Light is trapped in a one-dimensional index model of a silicon nanobeam whose layers change slowly outward. The green orbits come from the band of a single unit cell, shifted along the taper. The black dots mark mode frequencies computed separately, through all the layers.

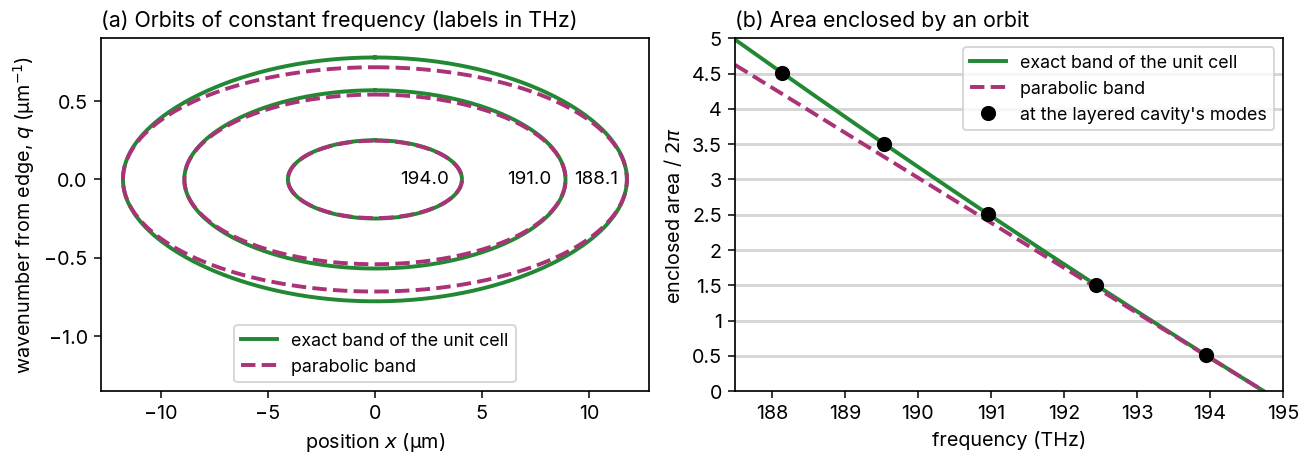

**1. Which orbits does the cavity select?**

Follow the dots in (b) from right to left. Each encloses one unit more than the last, and the first sits at the harmonic oscillator's ground-state value. The area $A$ therefore counts modes: $A/2\pi=n+\tfrac12$.

**2. How long would a light pulse take to go round an orbit?**

A pulse moves at $dx/dt=\partial\omega/\partial q$, which makes the round-trip time $T=|dA/d\omega|$. That is the steepness of the green curve in (b). Between the outermost dots it rises by 4 over about 5.8 THz, so $T\approx0.69$ ps on average. The inverse of $T$ is the mean mode spacing, 1.45 THz: a stopwatch and a spectrometer would measure the same slope.

**3. Would a pulse near 188 THz return sooner than one near 194 THz?**

Later, because the green curve steepens to the left. Panel (a) shows why: green and dashed orbits turn back at the same $x$, but the larger green ones bulge further in $q$, adding area. The straight dashed line would give every pulse the same period.